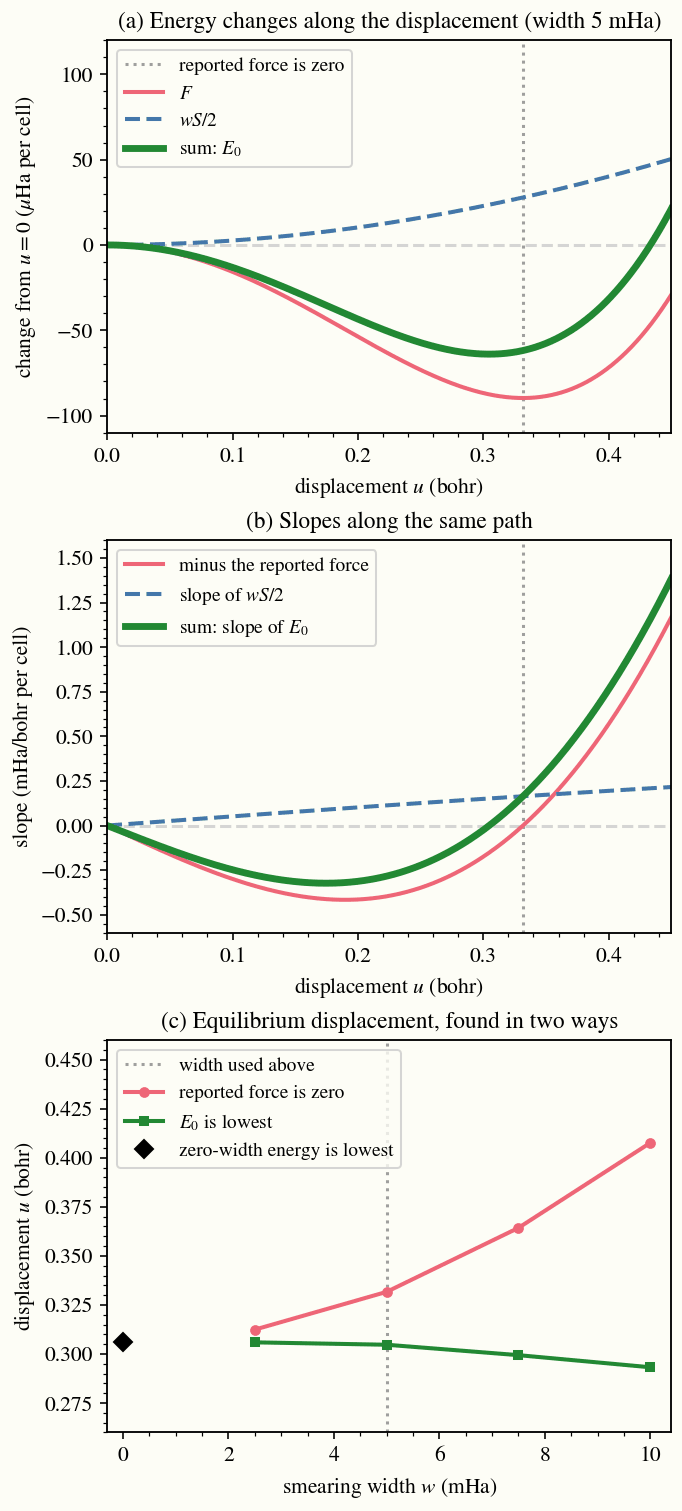

**Exercise**

The figure shows a model metal: a tight-binding chain with two atoms per cell and round, invented parameters. One atom is displaced by $u$ from the midpoint between its neighbours. The electron occupations are smeared over an energy width $w$, which gives them an entropy $S$. The program reports a free energy $F$, the force $-dF/du$, and $E_0 = F + wS/2$, an estimate of the energy at zero width.

A relaxation at $w = 5$ mHa follows the reported force and stops where it vanishes.

1. At the stopping point, which way must the atom move to lower $E_0$?
2. How much can $E_0$ still fall? Panel (a) is too coarse for this, so combine a length from panel (c) with a height from panel (b).
3. Compare the relative error in displacement with the relative error in the depth of the $E_0$ well.
4. The relaxation is repeated at half the width. Use panel (c) to estimate the new answer to part 2, assuming that the $E_0$ well keeps its stiffness.

**Solution**

**1.** Follow the dotted line in panel (b). Where the salmon curve passes through zero, the green one is already positive. $E_0$ therefore rises with $u$, and the atom must move back towards smaller $u$. The green height here equals the blue one: the leftover slope comes entirely from the entropy term.

**2.** An energy change is the area under a slope curve. Between its own zero and the dotted line, the green curve is nearly straight, so the area is a triangle.

- Base: the vertical distance between the two markers at $w = 5$ mHa in panel (c), about $0.027$ bohr.
- Height: the green curve at the dotted line in panel (b), about $0.16$ mHa/bohr.

$$\Delta E_0 \approx \tfrac12 \times 0.027 \times 0.16\ \text{mHa} \approx 0.0022\ \text{mHa} = 2.2\ \mu\text{Ha per cell}$$

In panel (a) this is less than the thickness of the green line.

**3.** The $E_0$ minimum lies near $u = 0.305$ bohr and is about $64\ \mu$Ha deep:

$$\frac{0.027}{0.305} \approx 9\%, \qquad \frac{2.2}{64} \approx 3\%.$$

Near a minimum the energy error grows only with the square of the displacement error. A well-converged energy can thus accompany a noticeably shifted structure.

**4.** At $w = 2.5$ mHa the markers are about $0.0065$ bohr apart, roughly a quarter of the earlier distance. This fits the entropy term, which for small widths in a metal like this grows as $w^2$. With unchanged stiffness, the triangle's height shrinks by the same factor as its base, so its area falls by about $4^2 = 16$:

$$\Delta E_0 \approx \frac{2.2}{16}\ \mu\text{Ha} \approx 0.14\ \mu\text{Ha per cell}.$$

Halving the width removes about three quarters of the disagreement in position, but over nine tenths of the energy left to gain.